\section*{Bonding front under a stop plate: adhesion energy and gap from front data}

\paragraph{Model.} A thin (001) silicon die bonds to a grooved base wafer. The front runs along [100] and is straight along [010].
\begin{itemize}
\item Coordinate $x$ points from the contact line into the unbonded region; $h(x)$ is the gap. The die is bonded and flat for $x<0$.
\item A flat stop plate above the die limits the gap to $H$. It pushes but does not adhere. The back of the die is at ambient pressure.
\item Grooves in the base keep the gas overpressure $p$ uniform under the die. The viscous resistance sits in the outlet channels at the die edge.
\item $W$ is the adhesion energy per projected area and acts at contact. Weight, inertia and dissipation at the contact line are left out; slopes are small.
\end{itemize}
The overpressure presses the unbonded die against the stop. Between the contact line $x=0$ and the release line $x=\ell$ the die is bent.

\paragraph{Data.} The values below were made for this exercise and rounded as readings are. Errors are independent standard errors.

\begin{center}
\begin{tabular}{lll}
quantity & value & error \\ \hline
die thickness $t$ & 50 $\mu$m & 0.5 $\mu$m \\
bent length $\ell$ & 1.43 mm & 0.02 mm \\
overpressure $p$ & 50 kPa & 1 kPa \\
front speed $U$ & 12 mm/s & 0.3 mm/s \\
gap at $x=\ell/2$, $h_m$ & 1.38 $\mu$m & 0.02 $\mu$m
\end{tabular}
\end{center}

Sought: $H$, $W$ and the outlet resistance $r$. The reading $h_m$ is held back as a test.

\paragraph{Bending stiffness.} In cylindrical bending $\varepsilon_{yy}=0$, and the free faces give $\sigma_{zz}=0$, so $\varepsilon_{zz}=-(C_{12}/C_{11})\varepsilon_{xx}$. Hence
\begin{equation}
\sigma_{xx}=\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right)\varepsilon_{xx},\qquad
D=\frac{t^3}{12}\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right).
\end{equation}
With the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), $D=$ 1.47 N\,mm.

\paragraph{Edge conditions.} The energy per unit front length, with the release line held fixed and the contact line at $c$, is
\begin{equation}
E=\int_c^{\ell}\left(\tfrac12 D h''^2-ph+W\right)dx .
\end{equation}
At the contact line $h=h'=0$. Write $\kappa=h''(c)$. A shift $\delta c$ changes the slope at the old line by $\delta h'=-\kappa\,\delta c$. The boundary terms are then
\begin{equation}
\delta E=\left(-\tfrac12D\kappa^2-W+D\kappa^2\right)\delta c=0
\quad\Rightarrow\quad W=\tfrac12D\kappa^2 .
\end{equation}
At the release line the die meets the flat stop without adhesion, so $h=H$, $h'=0$ and $h''=0$.

\paragraph{Profile.} Uniform load gives $Dh''''=p$. With $s=x/\ell$, the quartic that meets $h(0)=h'(0)=0$ and the three release conditions is
\begin{equation}
h=H\,(6s^2-8s^3+3s^4),\qquad h'=\frac{12H}{\ell}\,s(1-s)^2 .
\end{equation}
The slope is nowhere negative, so $0\le h\le H$. At the release line $h'''$ drops from $24H/\ell^3$ to zero: the stop exerts a downward line force $24DH/\ell^3$, which a pushing stop can supply.

The profile has
\begin{equation}
\kappa=\frac{12H}{\ell^2},\qquad p=\frac{72DH}{\ell^4}.
\end{equation}
Inserting $\kappa$ into $W=D\kappa^2/2$ gives
\begin{equation}
\ell=\left(\frac{72\,DH^2}{W}\right)^{1/4},\qquad p=\frac{W}{H}.
\end{equation}
The length scale is $L=(DH^2/W)^{1/4}$, with $\ell=72^{1/4}L=$ 2.91 $L$.

The pressure also follows from one energy step. Moving the unchanged profile forward by $dx$ releases $W\,dx$ and expels the gas volume $H\,dx$ against $p$. Thus $W=pH$.

\paragraph{Where viscosity enters.} The expelled volume per time and front length, at the pressure under the die, is $UH$. Define $r$ by $p=rUH$. Then
\begin{equation}
U=\frac{W}{rH^2}.
\end{equation}
For laminar outlet flow at fixed $p$ and geometry, $r$ is proportional to the viscosity. Doubling the viscosity halves $U$ and leaves $\ell$ and $p$ as they were. At fixed $H$ and $W$, a stiffer die lengthens the bent zone but leaves $p$ unchanged.

\paragraph{Inversion.} Solving for the unknowns,
\begin{equation}
H=\frac{p\,\ell^4}{72D},\qquad
W=\frac{p^2\ell^4}{72D},\qquad
r=\frac{72D}{U\ell^4}.
\end{equation}
The data give
\begin{itemize}
\item $H=$ 1.98 $\mu$m,
\item $W=$ 0.0989 J/m$^2$,
\item $r=$ 2.11 MPa\,s/mm$^2$.
\end{itemize}

\paragraph{Errors.} Let $e_a=\sigma_a/a$ for each reading $a$; the elastic constants are taken as fixed. Since $D\propto t^3$, to first order
\begin{equation}
\frac{\delta H}{H}=\frac{\delta p}{p}+4\frac{\delta\ell}{\ell}-3\frac{\delta t}{t},\qquad
\frac{\delta W}{W}=2\frac{\delta p}{p}+4\frac{\delta\ell}{\ell}-3\frac{\delta t}{t}.
\end{equation}
Squaring and averaging over independent errors,
\begin{equation}
e_H^2=e_p^2+16e_\ell^2+9e_t^2,\qquad
e_W^2=4e_p^2+16e_\ell^2+9e_t^2 .
\end{equation}
Likewise $e_r^2=e_U^2+16e_\ell^2+9e_t^2$. The relative errors are 6.7\% for $H$, 7.5\% for $W$ and 6.8\% for $r$. The largest single term in each is $16e_\ell^2$.

$H$ and $W$ share the errors of $\ell$ and $t$. Their relative covariance is
\begin{equation}
c_{HW}=2e_p^2+16e_\ell^2+9e_t^2,
\end{equation}
a correlation coefficient of 0.967. For the ratio $W/H$,
\begin{equation}
e_{W/H}^2=e_W^2+e_H^2-2c_{HW}=e_p^2 ,
\end{equation}
the error of the pressure reading itself. Dropping the covariance would give 10\% instead of 2.0\%.

\paragraph{Test with the held-back reading.} The profile gives $h(\ell/2)=11H/16$, here 1.36 $\mu$m. It differs from $h_m$ by 0.020 $\mu$m; the standard error of this difference is 0.093 $\mu$m. The reading agrees with the model within that error.

Does the profile inferred from the front data match the held-back gap reading? The gap $h$ is plotted over the bent zone for $H=$ 1.98 $\mu$m and for $H$ one standard error higher and lower, at 2.11 and 1.85 $\mu$m. The reading at $x=\ell/2$ lies slightly above the middle curve and well below the upper one.

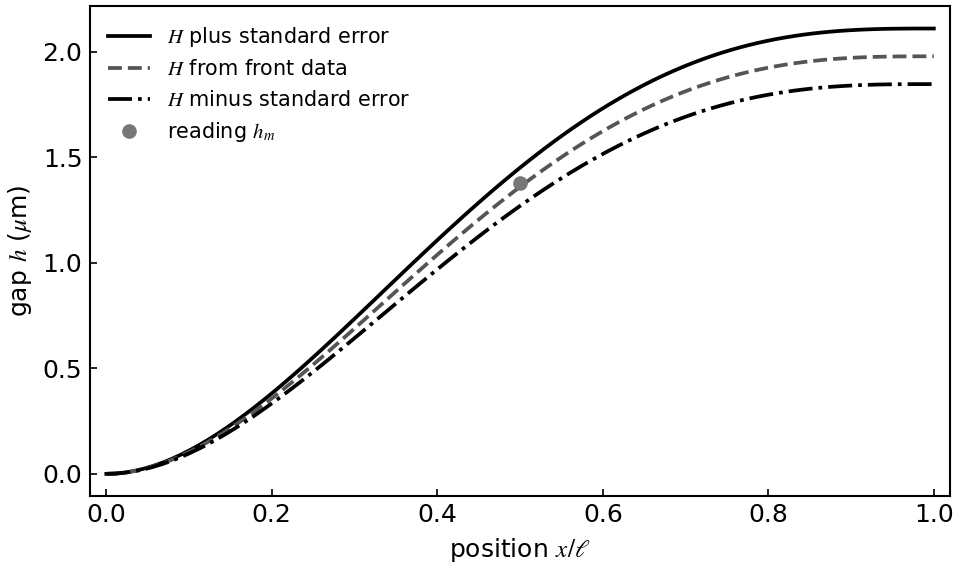

The same reading gives a second estimate,
\begin{equation}
H=\frac{16}{11}h_m,\qquad W=\frac{16}{11}\,p\,h_m,\qquad
e_W^2=e_p^2+e_{h_m}^2 .
\end{equation}
It yields $H=$ 2.01 $\mu$m and $W=$ 0.100 J/m$^2$, with a relative error of 2.5\% in $W$. Neither $D$ nor $\ell$ enters its value, so the fourth power of the length and the cube of the thickness drop out of the error.